Dear colleague,

With ideal wires and identical cells, whether the unselected cells of a crossbar dissipate less under the $V/3$ scheme than under the $V/2$ scheme depends on two quantities: the array size $N$ and the ratio of the cell currents at $V/2$ and $V/3$. They dissipate less under $V/3$ bias if and only if
\begin{equation}
N+1<\frac{3\,I(V/2)}{I(V/3)} .
\label{eq:claim}
\end{equation}
For a cell with a purely cubic current--voltage law the right-hand side is 10.125, so a 32 by 32 array of such cells dissipates less under $V/2$ bias. Here is the derivation, followed by the numbers for your case.

\textbf{Premises and conventions.} The array has $N$ word lines and $N$ bit lines, with $N\ge 2$ and one cell at each crossing. I use the following premises.

\begin{enumerate}
\item The cell voltage $v$ is the word-line voltage minus the bit-line voltage. The current $I(v)$ counts as positive when it flows from word line to bit line.
\item All cells have the same static law $I(v)$. In a memory this means that they are all in the same resistance state. The law is odd, $I(-v)=-I(v)$, and $I(v)>0$ for $v>0$.
\item The wires are ideal: each line has one potential along its whole length, set by its source.
\item One cell is selected. Its word line is at $V>0$ and its bit line at $0$. I compare steady-state power, so the energy that charges the lines is not included.
\end{enumerate}

A cell at voltage $v$ dissipates
\begin{equation}
p(v)=v\,I(v),\qquad p(-v)=(-v)\,I(-v)=(-v)\bigl(-I(v)\bigr)=p(v).
\label{eq:even}
\end{equation}
The dissipation is therefore even in $v$, and a reversed cell costs as much as a forward one. The selected cell sees the full voltage $V$ in both schemes and dissipates $V\,I(V)$ in both. It cancels from any difference of total powers, so I compare the other $N^2-1$ cells.

\textbf{Where the two schemes come from.} Let all unselected word lines be at $a$ and all unselected bit lines at $b$. The cells then fall into four classes: the selected cell at $V$, the other cells on the selected word line at $V-b$, the other cells on the selected bit line at $a$, and the cells on neither selected line at $a-b$. The three unselected voltages are tied together by
\begin{equation}
V=(V-b)+a+(b-a)\le |V-b|+|a|+|b-a| .
\label{eq:loop}
\end{equation}
The largest of the three magnitudes is thus at least $V/3$. It equals $V/3$ when all three terms are equal to $V/3$, which fixes $a=V/3$ and $b=(2/3)V$. This is the $V/3$ scheme, and it minimises the largest voltage on an unselected cell.

If we require instead that the cells on neither selected line carry no voltage, then $a=b$ and
\begin{equation}
V=(V-a)+a .
\label{eq:half}
\end{equation}
The larger of the two magnitudes $|V-a|$ and $|a|$ is now at least $V/2$, and it equals $V/2$ for $a=b=V/2$. This is the $V/2$ scheme. The choice is thus between a few cells at a higher voltage and all cells at a lower one.

The class sizes follow from the geometry. The selected word line carries $N-1$ cells besides the selected one, and so does the selected bit line. The remaining $N-1$ word lines cross the remaining $N-1$ bit lines at $(N-1)^2$ cells. In summary:

\begin{center}
\begin{tabular}{lccc}
Unselected cells & Number & $v$, $V/2$ scheme & $v$, $V/3$ scheme\\
\hline
on selected word line & $N-1$ & $V/2$ & $V/3$\\
on selected bit line & $N-1$ & $V/2$ & $V/3$\\
on neither & $(N-1)^2$ & $0$ & $-V/3$
\end{tabular}
\end{center}

\textbf{Power under $V/2$ bias.} The cells on neither selected line have $v=0$ and dissipate nothing, because $p(0)=0$. The other two classes contain $2(N-1)$ cells at $V/2$. Their total is
\begin{equation}
P_{1/2}=2(N-1)\,\frac{V}{2}\,I(V/2)=(N-1)\,V\,I(V/2).
\label{eq:p2}
\end{equation}

\textbf{Power under $V/3$ bias.} All unselected cells now have $|v|=V/3$. By (\ref{eq:even}) the negative sign in the last class does not matter, and each cell dissipates $(V/3)\,I(V/3)$. Their number is
\begin{equation}
2(N-1)+(N-1)^2=(N-1)(2+N-1)=(N-1)(N+1)=N^2-1,
\label{eq:count}
\end{equation}
which gives
\begin{equation}
P_{1/3}=(N^2-1)\,\frac{V}{3}\,I(V/3).
\label{eq:p3}
\end{equation}

\textbf{The crossover.} Subtract (\ref{eq:p2}) from (\ref{eq:p3}) and take out the common factor:
\begin{equation}
P_{1/3}-P_{1/2}
=\frac{(N-1)\,V\,I(V/3)}{3}
\left[\,N+1-\frac{3\,I(V/2)}{I(V/3)}\right].
\label{eq:diff}
\end{equation}
The prefactor is positive, since $N\ge 2$, $V>0$ and $I(V/3)>0$. The sign of the difference is therefore the sign of the bracket. A negative bracket is condition (\ref{eq:claim}), and this proves it in both directions. A zero bracket is the crossover, where the two powers are equal.

The ratio of the powers shows where each factor comes from:
\begin{equation}
\frac{P_{1/3}}{P_{1/2}}
=\underbrace{\frac{N+1}{2}}_{\mathrm{cells}}\;
\underbrace{\frac{2}{3}}_{\mathrm{voltage}}\;
\underbrace{\frac{I(V/3)}{I(V/2)}}_{\mathrm{current}}
=\frac{N+1}{3}\,\frac{I(V/3)}{I(V/2)} .
\label{eq:ratio}
\end{equation}
The $V/3$ scheme has $(N+1)/2$ times as many dissipating cells, each at two thirds of the voltage. For the $V/3$ scheme to dissipate less, the drops in voltage and current together have to pay for the extra cells. At fixed $V$ the current ratio does not depend on $N$, so the power ratio grows linearly with $N+1$.

\textbf{Power laws and the cubic cell.} Take $I(v)=k\,v\,|v|^{m-1}$ with $k>0$ and $m>0$. This law is odd, and the current ratio does not contain $V$ or $k$:
\begin{equation}
\frac{I(V/2)}{I(V/3)}=\frac{(1/2)^m}{(1/3)^m}=\left(\frac{3}{2}\right)^{m}.
\label{eq:power}
\end{equation}
Condition (\ref{eq:claim}) becomes $N+1<3\,(3/2)^m$. Dividing by 3 and taking logarithms, with $\ln(3/2)>0$, gives the exponent that the cell needs:
\begin{equation}
m>\frac{\ln\bigl[(N+1)/3\bigr]}{\ln(3/2)} .
\label{eq:m}
\end{equation}

For the cubic law, $m=3$ and $I(v)=k\,v^3$. Then
\begin{equation}
\frac{3\,I(V/2)}{I(V/3)}=3\left(\frac{3}{2}\right)^{3}=10.125,
\qquad
\frac{P_{1/3}}{P_{1/2}}=\frac{N+1}{3}\left(\frac{2}{3}\right)^{3}.
\label{eq:cubic}
\end{equation}
The condition $N+1<10.125$ holds for integer $N$ up to 9. At that size the power ratio is 0.988, and one line more in each direction raises it to 1.09. The crossover lies between these two sizes.

Your cell may also have an ohmic part. Write $I(v)=g\,v+k\,v^3$ with $g\ge 0$ and $k>0$. Then
\begin{equation}
\left(\frac{3}{2}\right)^{3}I(V/3)-I(V/2)
=\left(\frac{9}{8}-\frac{1}{2}\right)gV+\left(\frac{1}{8}-\frac{1}{8}\right)kV^3
=\frac{5}{8}\,gV\ge 0 .
\label{eq:ohmic}
\end{equation}
Hence $3I(V/2)/I(V/3)\le 10.125$. An ohmic part lowers the threshold and moves the crossover to smaller arrays. If $V/2$ wins for the pure cubic at a given $N$, it also wins with the ohmic part added.

\textbf{Power drawn from the supplies for the unselected cells.} The powers above are dissipated in the cells. They equal the net power of the sources, in which power absorbed by one source is subtracted from power delivered by another. If an absorbing source turns that power into heat, the power drawn is larger, and the comparison changes. To work this out, let all lines at the same voltage share one supply rail, and again leave out the current of the selected cell.

Under $V/2$ bias, the $V$ rail delivers $(N-1)I(V/2)$. The unselected word lines send $(N-1)I(V/2)$ into the selected bit line, while the unselected bit lines receive the same current from the selected word line. The $V/2$ rail therefore has zero net current, and the power drawn is $P_{1/2}$.

Under $V/3$ bias, the $V$ rail delivers $(N-1)I(V/3)$. Each unselected bit line, at $(2/3)V$, sends $I(V/3)$ into each of $N-1$ unselected word lines and receives $I(V/3)$ from the selected word line. The $(2/3)V$ rail thus delivers $(N-1)(N-2)I(V/3)$. Each unselected word line, at $V/3$, receives $(N-1)I(V/3)$ and passes $I(V/3)$ to the selected bit line. The $V/3$ rail thus absorbs $(N-1)(N-2)I(V/3)$. The power drawn from the two delivering rails is
\begin{equation}
D_{1/3}=(N-1)\,V\,I(V/3)+(N-1)(N-2)\,\frac{2}{3}\,V\,I(V/3)
=(N-1)\bigl[2(N-1)+1\bigr]\frac{V}{3}\,I(V/3).
\label{eq:drawn}
\end{equation}
Subtracting the absorbed power $(N-1)(N-2)(V/3)I(V/3)$ leaves
\begin{equation}
(N-1)\bigl[2(N-1)+1-(N-2)\bigr]\frac{V}{3}\,I(V/3)
=(N^2-1)\,\frac{V}{3}\,I(V/3)=P_{1/3},
\label{eq:check}
\end{equation}
so the count over rails agrees with the count over cells. Without energy recovery, the condition for $V/3$ to draw less power is $D_{1/3}<P_{1/2}$, or
\begin{equation}
2(N-1)+1<\frac{3\,I(V/2)}{I(V/3)} .
\label{eq:strict}
\end{equation}
Since $2(N-1)+1\ge N+1$ for $N\ge 2$, this is at least as demanding as (\ref{eq:claim}). For the cubic cell it holds up to $N=5$.

\textbf{Your 32 by 32 array.} I model the $\mathrm{TaO}_x$ cell by the pure cubic law with an assumed coefficient $k=0.1\ \mathrm{mA/V^3}$, and take a selected-cell voltage $V=1.5\ \mathrm{V}$. The absolute powers below belong to this model. Their ratio depends on the cubic law and on $N$, but not on $k$ or $V$, as (\ref{eq:cubic}) shows.

The currents of a single unselected cell are
\begin{equation}
I(V/2)=k\left(\frac{V}{2}\right)^{3}=0.0422\ \mathrm{mA},
\qquad
I(V/3)=k\left(\frac{V}{3}\right)^{3}=0.0125\ \mathrm{mA}.
\label{eq:currents}
\end{equation}
Under $V/2$ bias, 62 cells dissipate. Under $V/3$ bias, 1023 cells do. Equations (\ref{eq:p2}) and (\ref{eq:p3}) give
\begin{equation}
P_{1/2}=1.96\ \mathrm{mW},
\qquad
P_{1/3}=6.39\ \mathrm{mW},
\qquad
\frac{P_{1/3}}{P_{1/2}}=3.26.
\label{eq:numbers}
\end{equation}
The criterion says the same: $N+1=33$ exceeds the threshold of 10.125, so $V/2$ bias dissipates less. If the absorbing rail returns no energy, the $V/3$ scheme draws 12.2 mW, which is 6.22 times the $V/2$ value.

The curves of $P_{1/2}$ and $P_{1/3}$ cross between $N=9$ and $N=10$, while the drawn power $D_{1/3}$ already overtakes $P_{1/2}$ between $N=5$ and $N=6$. The figure shows these three powers against the array size for the cubic cell, with $k=0.1\ \mathrm{mA/V^3}$ and $V=1.5\ \mathrm{V}$ held fixed. Your array, marked by the vertical line, lies well to the right of both crossings.

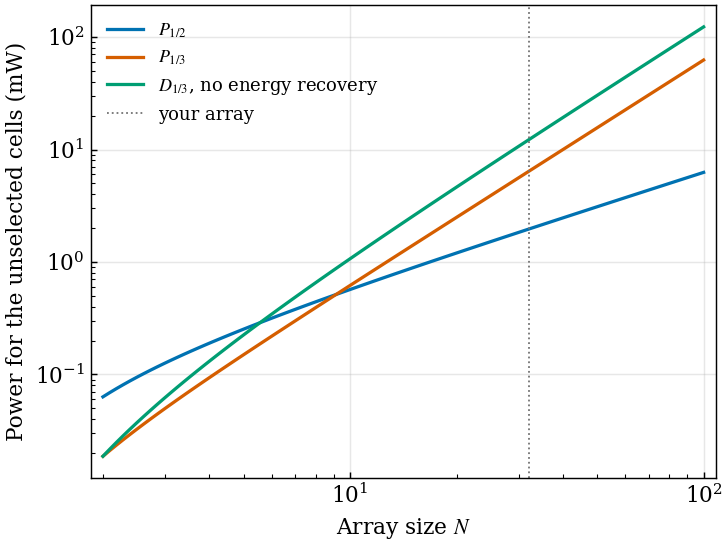

For $V/3$ to win at this array size, a power-law cell would need an exponent above 5.91, by (\ref{eq:m}). For the cubic cell, then, $V/3$ bias lowers the largest voltage on an unselected cell from 0.750 V to 0.500 V, and the price is an extra dissipation of 4.43 mW while the bias is applied.